The SAFT chain term from the complete-bonding limit

1. Model, conventions and result

The chain term of statistical associating fluid theory (SAFT) is the change in residual free energy when free hard spheres are joined into chains at fixed temperature, volume and number of spheres. Route 1 obtains it by letting a mixture of sticky spheres bond completely. Route 2 obtains it from insertion probabilities of permanently bonded chains, with no bonding sites and no chemical equilibrium.

The system is a classical, homogeneous fluid of N identical chains in a volume V at temperature T, in the thermodynamic limit. Each chain has m hard spheres of diameter σ. Neighbours along a chain touch, and the bond directions are free except that no two spheres may overlap. Overlap means a distance between centres below σ. There is no attraction between chains.

The density of chains is ρ = N/V, the density of spheres is ρ_s = mρ, and the packing fraction is η = πσ³ρ_s/6. With P the pressure and k the Boltzmann constant, the compressibility factor Z = P/(ρkT) is counted per chain. The residual Helmholtz energy A_res is the Helmholtz energy A minus that of an ideal gas of the same molecules at the same N, V and T. Since P = −∂A/∂V and η is proportional to 1/V,

   Z = 1 + η d[A_res/(NkT)]/dη.   (1)

The reference fluid consists of mN unbonded hard spheres at the same η. Its compressibility factor Z_HS = P_HS/(ρ_s kT) is counted per sphere, and we adopt the Carnahan–Starling form as a premise:

   Z_HS = (1 + η + η² − η³)/(1 − η)³.   (2)

Let g_HS(r) be the radial distribution function of this fluid, and let g without an argument be its contact value, the limit as r approaches σ from above. The virial theorem for hard spheres, Z_HS = 1 + 4ηg, turns (2) into

   g = (1 − η/2)/(1 − η)³.   (3)

Integrating (Z_HS − 1)/η from zero density gives the residual free energy per sphere in units of kT:

   a_HS = (4η − 3η²)/(1 − η)².   (4)

From ln g = ln(1 − η/2) − 3 ln(1 − η) follows the logarithmic derivative, which we call D:

   D = η d ln g/dη = 3η/(1 − η) − η/(2 − η).   (5)

The chain term is defined by

   A_res/(NkT) = m a_HS + A_chain/(NkT).   (6)

Each route uses a closure, meaning an assumption that replaces a many-body average by pair properties of the reference fluid. With the closures stated below, both lead to

   A_chain/(NkT) = −(m − 1) ln g,   (7)

   Z = m Z_HS − (m − 1)(1 + D).   (8)

2. Route 1: complete bonding in a stoichiometric mixture

Step 1. Build the mixture.

Take m species of hard spheres, labelled 1 to m, with N spheres of each species and all of diameter σ. Every sphere of species 1 to m − 1 carries a forward site, and every sphere of species 2 to m carries a backward site. A forward site on species i attracts the backward sites on species i + 1 and no others. There are thus m − 1 types of link, each with N forward and N backward sites. Because the label rises by one at each link, bonded clusters are linear and cannot close into rings.

A site is a direction attached to the centre of its sphere, and the two directions on one sphere are taken to be independent. Two matching sites have energy −ε when the centres lie between σ and σ + δ apart and each site points within an angle θ of the other centre. Otherwise their energy is zero.

We take the thin-shell limit δ → 0 and choose θ < π/6. Two partners of the same site would then subtend an angle below π/3 at the centre of its sphere. Their own centres would be closer than 2σ sin(π/6) = σ, so the hard cores forbid a site to have two partners.

Step 2. Expand the partition function in bonds.

Write the Boltzmann factor of each matching pair of sites as 1 + f. The Mayer function f equals exp(ε/kT) − 1 in the bonding geometry and zero outside it. Let Q be the canonical partition function of the mixture and Q_HS that of the same mixture with ε = 0. Then

   Q/Q_HS = ⟨Π (1 + f)⟩_HS = Σ ⟨Π f⟩_HS.   (9)

The brackets denote an average over the positions of the reference fluid and over uniformly distributed site directions. The first product runs over all matching pairs of sites. On multiplying it out, each term keeps a factor f for some set of pairs, which we call its bonds, and the sum runs over these bond sets. By Step 1, every set that uses a site twice contributes zero.

In the reference fluid the separation vector of two given spheres has probability density g_HS(r)/V. Each site points into its cone with probability (1 − cos θ)/2, and the shell has volume 4πσ²δ. The average for a single bond is therefore

   ⟨f⟩_HS = Δ/V,   Δ = Kg,   K = πσ²δ (1 − cos θ)² [exp(ε/kT) − 1].   (10)

The thin-shell limit is taken with ε increasing so that the bonding volume K stays fixed. K does not depend on density, so the whole density dependence of Δ lies in g.

Step 3. Factorise the bond averages.

Closure 1 states that the bonds of a set contribute independently. For a set of n bonds,

   ⟨Π f⟩_HS = (Δ/V)^n.   (11)

What remains is counting. To make b bonds of one link type, choose b of the N forward sites, choose b of the N backward sites, and pair them in one of b! ways. Different link types use different sites, so their choices are independent, and (9) becomes

   Q/Q_HS = S^(m − 1),   S = Σ_b [N!/(b!(N − b)!)]² b! (Δ/V)^b,   (12)

where b runs from 0 to N.

Step 4. Evaluate the sum.

S has N + 1 positive terms, so ln S exceeds the logarithm of the largest term by at most ln(N + 1). After division by N this difference vanishes in the thermodynamic limit, and it suffices to find the largest term.

Put b = N(1 − X), so that X is the fraction of sites left unbonded. The logarithm of one term is

   2 ln N! − 2 ln (NX)! − ln [N(1 − X)]! + N(1 − X) ln(Δ/V).

Apply Stirling's formula, ln n! → n ln n − n. The terms in ln N add up to N(1 − X) ln N and combine with ln(Δ/V) to give ln(ρΔ). The logarithm of the term becomes Nφ(X), with

   φ(X) = (1 − X) ln(ρΔ) − 2X ln X − (1 − X) ln(1 − X) − (1 − X).   (13)

Its first derivative is dφ/dX = ln[(1 − X)/(ρΔX²)]. Its second derivative, −2/X − 1/(1 − X), is negative for 0 < X < 1, so there is a single maximum. It lies at

   1 − X = ρΔX²,   that is,   X = 2/[1 + √(1 + 4ρΔ)].   (14)

This is the law of mass action for the sites. It contains the chain density ρ because each species has that density.

At the maximum, ln(ρΔ) = ln(1 − X) − 2 ln X. Substituting this into (13) cancels the terms in ln(1 − X) and leaves φ = −2 ln X + X − 1. The association free energy, A_assoc = −kT ln(Q/Q_HS), is then

   A_assoc/(NkT) = (m − 1)(2 ln X − X + 1).   (15)

Equation (15) is the free energy of Wertheim's first-order perturbation theory for this mixture: each of the 2(m − 1) kinds of site contributes ln X − X/2 + 1/2.

Step 5. Let X tend to zero.

Increase K at fixed m and η. By (14), X tends to zero as (ρΔ)^(−1/2), and ln X diverges. To isolate the divergence, use (14) in the form 2 ln X = ln(1 − X) − ln(ρK) − ln g. Equation (15) becomes

   A_assoc/(NkT) = (m − 1)[1 − ln(ρK) − ln g + ln(1 − X) − X].   (16)

The last two terms in the bracket vanish as X → 0. At the same time the fraction of open links goes to zero. Since the species are present in equal numbers, no species is left over, and the mixture becomes N chains of m spheres.

Step 6. Remove the ideal part.

Let Λ be the thermal wavelength of a sphere, and normalise the integral over each site direction to one. The mixture without bonding is an ideal mixture of m species, each of density ρ, plus the residual hard-sphere part. Its free energy divided by NkT is m[ln(ρΛ³) − 1] + m a_HS.

Add (16) with X → 0. The coefficient of ln ρ is m − (m − 1) = 1, and the constants give −m + (m − 1) = −1. Hence

   A/(NkT) = ln[ρΛ^(3m)/K^(m − 1)] − 1 + m a_HS − (m − 1) ln g.   (17)

The first two terms have the form ln(ρ × constant) − 1, which is the free energy of an ideal gas of N molecules. The divergence with K sits in that constant, which is independent of density and does not affect the pressure. The other two terms vanish as η → 0, because a_HS → 0 and g → 1. They are therefore the residual free energy, and comparison with (6) gives the chain term (7).

Step 7. Find the pressure.

The pressure can be taken before the limit. The association free energy is −(m − 1)NkTφ, and φ is stationary in X, so the change of X with density drops out of the derivative. By (13) the remaining dependence is through (1 − X) ln(ρΔ), and ρ ∂ ln(ρΔ)/∂ρ = 1 + D. Adding the contribution m Z_HS of the unbonded spheres gives

   P/(ρkT) = m Z_HS − (m − 1)(1 − X)(1 + D).   (18)

At X = 0 this is (8). The 1 in the factor 1 + D comes from ln ρ and expresses the loss of one freely moving particle per bond. The D comes from the growth of the contact value with density.

3. Route 2: test-particle insertion and integration over composition

Step 1. Write the residual free energy as a probability.

Consider a mixture of N_f free spheres and N_c permanently bonded chains. In the corresponding ideal gas, every molecule is placed uniformly and independently in V. Each chain takes a conformation R from the distribution of an isolated chain, which is uniform over all bond directions that give no overlap within the chain.

The Boltzmann factor of the interactions between molecules is 1 if no spheres of different molecules overlap and 0 otherwise. Its average over the ideal gas is the ratio of the real to the ideal partition function, so

   exp(−A_res/kT) = W,   (19)

where W is the probability that a random placement is free of overlaps between molecules.

Step 2. Express the chemical potentials through insertion.

Adding one molecule multiplies W by the probability that the new molecule fits, given that the others already do. This is Widom's insertion theorem. Let p_1 be the probability that a test sphere placed at random overlaps no sphere of the fluid. Let p_m(R) be the probability that m test spheres, held in the arrangement R, all avoid the spheres of the fluid. The residual chemical potentials of a free sphere and of a chain are

   μ_f = −kT ln p_1,   μ_c = −kT ln ⟨p_m(R)⟩_R,   (20)

where ⟨…⟩_R averages over the conformations of an isolated chain. Define the cavity function as the ratio of the joint probability to its value for independent insertions:

   y_m(R) = p_m(R)/(p_1)^m,   so that   μ_c − m μ_f = −kT ln ⟨y_m⟩_R.   (21)

Both p_1 and p_m refer to the mixture at its current composition.

Step 3. Identify the pair cavity function.

Take a fluid of n + 2 free spheres, and let W_n be the probability of no overlap among n of them. If the other two are held a distance r ≥ σ apart, the probability of no overlap in the whole system is W_n p_2(r). If they are placed at random, it is W_n (p_1)² in the thermodynamic limit.

By Bayes' rule, the ratio of these two probabilities is the factor by which the absence of overlaps changes the probability density of the separation r. That factor is the radial distribution function. In the fluid without chains, therefore,

   y_2(r) = g_HS(r) for r ≥ σ,   and   y_2(σ) = g.   (22)

Step 4. Replace spheres by chains at constant packing fraction.

Follow the path N_c = xN, N_f = m(1 − x)N from x = 0 to x = 1 at fixed V and T. The total number of spheres, N_s = N_f + mN_c = mN, stays constant, and so does η. The path starts at the reference fluid and ends at the chain fluid. Along it,

   dA_res = μ_c dN_c + μ_f dN_f = N(μ_c − m μ_f) dx.

At x = 0 the residual free energy is mNkT a_HS. By definition (6), the change along the whole path is A_chain. Inserting (21) gives

   A_chain/(NkT) = −∫₀¹ ln ⟨y_m⟩_R dx.   (23)

No closure has been used in reaching (23).

Step 5. Close the insertion probability.

Insert the test spheres one after another along the chain. The joint probability p_m is p_1 times a product of m − 1 conditional probabilities, each for one sphere to fit given that all earlier ones do.

Closure 2a states that each conditional probability equals the one conditioned on the immediate predecessor alone, which is p_2(σ)/p_1. Then

   p_m = p_1 [p_2(σ)/p_1]^(m − 1),   y_m = [y_2(σ)]^(m − 1).   (24)

The right-hand sides do not depend on R, so the average over conformations leaves them unchanged.

Closure 2b states that y_2(σ) at fixed η does not depend on x. It then keeps the value g that (22) gives at x = 0. The integrand of (23) becomes the constant (m − 1) ln g, and the integral gives the chain term (7).

Step 6. Find the chemical potentials and the pressure.

Stopping the integration at an intermediate x gives the free energy at any composition:

   A_res/kT = N_s a_HS − (m − 1) N_c ln g.   (25)

At fixed V, ∂η/∂N_f = η/N_s and ∂η/∂N_c = mη/N_s. Also η da_HS/dη = Z_HS − 1. Differentiating (25) therefore gives

   μ_f/kT = a_HS + Z_HS − 1 − (m − 1)(N_c/N_s) D,   (26)

   μ_c/kT = m(a_HS + Z_HS − 1) − (m − 1) ln g − m(m − 1)(N_c/N_s) D.   (27)

In the combination μ_c − m μ_f the terms in D cancel and leave −(m − 1)kT ln g, in agreement with (21) and the closures.

In the pure chain fluid N_c/N_s = 1/m, so the last term of (27) is −(m − 1)D. This term is absent at x = 0. The work of inserting one chain into free spheres thus differs from the chemical potential of the chain fluid at the same η, and (26) shows the cause: p_1 changes along the path.

The Euler relation for a pure fluid, PV = Nμ − A with μ the full chemical potential, has the residual part Z − 1 = μ_c/kT − A_res/(NkT). With (25) and (27) at x = 1, the terms in a_HS and ln g cancel:

   Z − 1 = m(Z_HS − 1) − (m − 1)D.   (28)

Moving the 1 to the right and using 1 − m = −(m − 1) gives (8). The same expression follows from applying (1) to (6) and (7).

4. What each route assumes

Shared premises. Both routes treat a classical, homogeneous fluid in the thermodynamic limit, made of equal hard spheres joined into linear chains with bond length σ. The Carnahan–Starling premise enters through the explicit functions (2) to (5). Equations (7) and (8) keep their form for another reference equation of state, provided that g and D are computed from it.

Route 1 assumes equal numbers of the m species, selective sites with independent directions, a thin bonding shell and a cone narrow enough to admit a single partner. These premises define the mixture and make its fully bonded state the chain fluid of Section 1. The approximation is Closure 1. It discards correlations between bonds in the same cluster and between bonds in different clusters, and it is imposed at every degree of bonding. In return the route describes partial bonding, through (15) and (18).

Route 2 assumes permanent bonds and a path in x along which the mixture stays homogeneous. It has two approximations. Closure 2a discards correlations between test spheres that are not neighbours in the chain. Closure 2b discards the effect of bonding in the surrounding fluid on the contact cavity function. For m = 2, Closure 2a is an identity and Closure 2b is the sole closure.

The link between the closures. Consider a term of (9) in which all N(m − 1) bonds are present. The factors f integrate to (K/V)^(N(m − 1)) and arrange the spheres into N chains with uniformly distributed bond directions. Let w_m be the probability that one such chain does not overlap itself. The probability of no overlap at all is (w_m)^N times W for the chain fluid, and the average in (9) divides this by W for the reference fluid. By (19) and (6),

   ⟨Π f⟩_HS = (K/V)^(N(m − 1)) (w_m)^N exp(−A_chain/kT).   (29)

Closure 1 replaces the last two factors by g^(N(m − 1)). At zero density this amounts to setting w_m = 1. For three spheres, the angle γ between the two bonds at the middle sphere must be at least π/3, so w_3 = [1 + cos(π/3)]/2 = 3/4. Because w_m is independent of density, omitting it changes the constant in the ideal part of (17) and leaves the pressure unchanged.

Apart from this constant, (23) and (29) show that both routes rest on one condition:

   ∫₀¹ ln ⟨y_m⟩_R dx = (m − 1) ln g.   (30)

Their agreement checks the algebra, but it does not test (30).

A test of Closure 2a at low density. At x = 0 and to first order in ρ_s, an insertion probability is 1 − ρ_s v. Here v is the volume of the union of exclusion spheres of radius σ drawn around the test centres. Two exclusion spheres with centres σ apart share a lens made of two caps,

   v_lens = 2π ∫ (σ² − z²) dz = 5πσ³/12,

with z running from σ/2 to σ. Hence y_2(σ) = 1 + ρ_s v_lens = 1 + 5η/2, which matches the first-order expansion of (3).

For three test spheres, inclusion and exclusion of the shared volumes give y_3 = 1 + ρ_s(2v_lens + v*). The extra volume v* lies inside the exclusion spheres of both end spheres and outside that of the middle one. To this order (24) gives 1 + 2ρ_s v_lens, so Closure 2a omits v*.

To see when v* is nonzero, let e₁ and e₃ be unit vectors from the middle centre to the end centres. A point at distance t from the middle centre, in the unit direction e, lies in both end exclusion spheres if t is less than both 2σ e·e₁ and 2σ e·e₃. The smaller of these bounds is greatest on the bisector, where it equals 2σ cos(γ/2). Such points with t > σ exist when γ < 2π/3.

At x = 0 and to first order in density, Closure 2a therefore holds for three-sphere conformations with γ ≥ 2π/3. Under the same conditions it underestimates y_3 for π/3 ≤ γ < 2π/3, and hence underestimates the average ⟨y_3⟩_R.

5. Infinite m: a model polyethylene melt

At fixed η, both Z and A_chain/(NkT) grow linearly with m, so the long-chain limit is taken per sphere. The chain term per sphere, −(1 − 1/m)kT ln g, tends to −kT ln g. Dividing (8) by m gives

   P/(ρ_s kT) = Z/m = Z_∞ + (1 + D)/m,   (31)

   Z_∞ = Z_HS − 1 − D = η(3 − 2η)(1 + 2η − η²)/[(1 − η)³(2 − η)].   (32)

Every factor in (32) is positive for 0 < η < 1. At low density Z_∞ starts as 3η/2, with no constant term, because the ideal-gas contribution per sphere is 1/m and has vanished.

Compared with free spheres at the same packing fraction, chains have a lower pressure, as the plot of Z/m against η shows for m = 1, 2, 10 and m → ∞. Each curve starts from 1/m at η = 0 and lies (1 + D)/m above Z_∞, a gap that widens with density. At every η, joining the spheres into pairs already gives half of the full drop from Z_HS to Z_∞, and the curve for m = 10 is close to the limit.

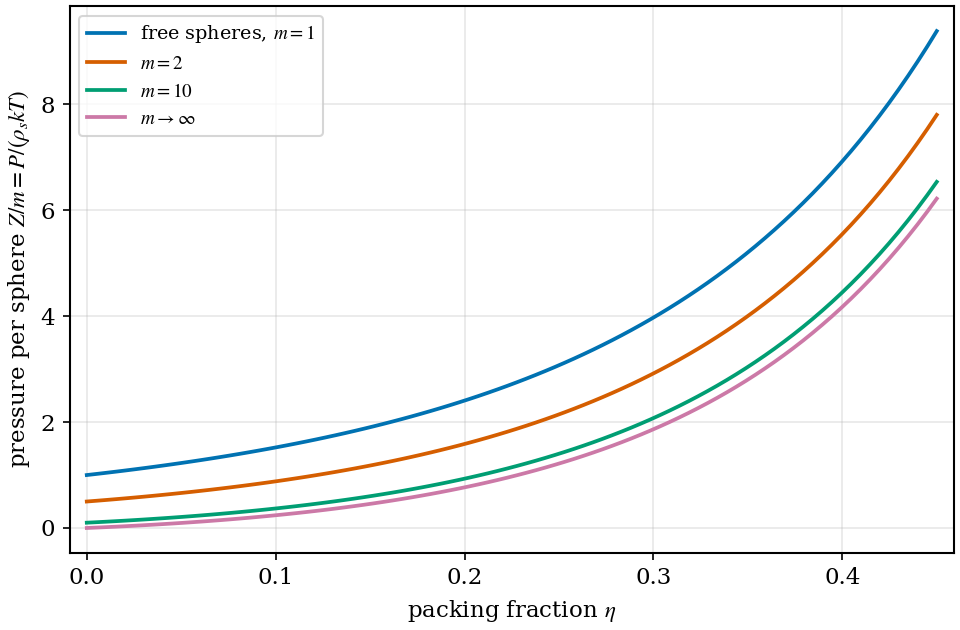

In Route 1, a large m gives long chains provided that X is small as well. Each bond lowers the number of clusters by one, so there are N[1 + (m − 1)X] clusters, with mean size m_n = m/[1 + (m − 1)X]. Equation (18) divided by m is then (31) with m_n in place of m on the right-hand side. At fixed X, m_n tends to 1/X as m → ∞. Reaching (32) therefore needs X → 0 in addition to m → ∞.

As a model of a linear polyethylene melt, let one sphere stand for one C₂H₄ repeat unit of mass 28.05 amu. Take an assumed diameter σ = 0.36 nm and an assumed mass density of 800 kg/m³, at T = 450 K. The numbers that follow belong to this hard-chain model, which has no attraction, and are not properties of the material.

The density of spheres is ρ_s = 17.2 nm⁻³, so η = 0.420 and ρ_s kT = 107 MPa. Equations (2), (3) and (5) give Z_HS = 7.78, g = 4.04 and D = 1.90. The chain term per sphere at infinite m is −1.40 kT. Equations (31) and (32) give:

   m = 1:   Z/m = 7.78,   P = 830 MPa
   m = 2:   Z/m = 6.33,   P = 676 MPa
   m = 10:   Z/m = 5.17,   P = 552 MPa
   m = 100:   Z/m = 4.91,   P = 524 MPa
   m → ∞:   Z/m = 4.88,   P = 521 MPa

Joining the spheres into infinite chains at this density lowers the pressure by 37.3 percent. By (31), the relative excess of the pressure over its infinite-chain value is (1 + D)/(mZ_∞). It falls below 1 percent once m exceeds 59.5, which in this model corresponds to a chain mass of 1670 amu.